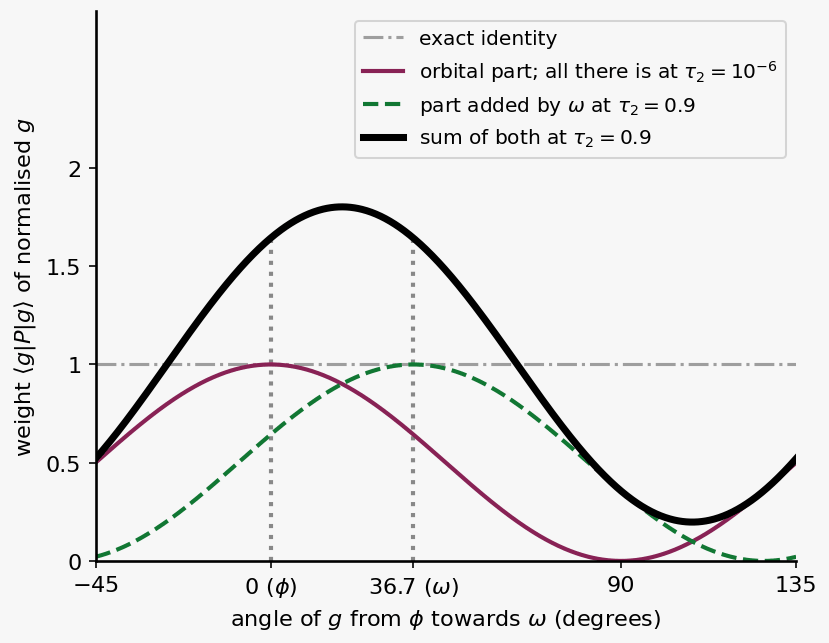

We want to complete an orbital basis with auxiliary functions, so that the projector on the orbitals plus the projector on the added functions acts as the identity. Call that sum $P$. My model is deliberately awkward: two almost identical $s$ Gaussians as orbital basis, with one broader $s$ and one $p$ Gaussian as auxiliaries, all on one centre.

The algorithm has two settings. The first, $\tau_1$, discards directions with small eigenvalues of the overlap matrix of all four functions. The second, $\tau_2$, looks at each surviving direction and admits it to the added set if its overlap with the orbitals is no larger than $\tau_2$. Here $\tau_1=10^{-3}$, and one survivor, $\omega$, leans towards an orbital combination $\phi$. The plot turns a test function $g$ through the plane of those two. A perfect identity would give the grey horizontal line.

Start with the strict setting, $\tau_2=10^{-6}$. Only the dark red curve exists. Follow it to 90°, the direction in this plane that is orthogonal to the orbitals. That function is missing entirely.

Now relax to $\tau_2=0.9$. The green curve switches on, and black is the total. Read black at 90°, then at the dotted line for $\phi$. The shortfall at the first place equals the excess at the second. This holds for any two directions a right angle apart: their black weights add up to two, because two normalised functions are being counted in a two-dimensional plane.

So beware of checking only the size of the added set. With $\omega$ admitted it has two members, which is the correct number, and the identity is still wrong.

How wrong? Take the highest and lowest points of the black curve and halve their difference. Then take the cosine of the angle marked for $\omega$. You get the same number, because

$$\langle g|P|g\rangle = 1+\cos\alpha\,\cos(2\theta-\alpha),$$

where $\theta$ is the angle of $g$ and $\alpha$ that of $\omega$. That cosine is the orbital overlap, so it is also the value of $\tau_2$ at which green switches on. Sweep $\tau_2$ as finely as you like: you will only ever see the red curve or the black one.

To flatten black, the green peak has to move to 90°, since $\cos^2\theta+\sin^2\theta=1$. Here $\tau_1$ does that. The orbital basis has an overlap eigenvalue of its own at $7.4\times10^{-5}$, and our $\tau_1$ lies above it, so the cut went through the orbital space. Set $\tau_1=10^{-6}$ and nothing is discarded: both added functions come out orthogonal to the orbitals, and the strict $\tau_2$ accepts them.

When your program prints an overlap well between zero and one, then, go back and change $\tau_1$.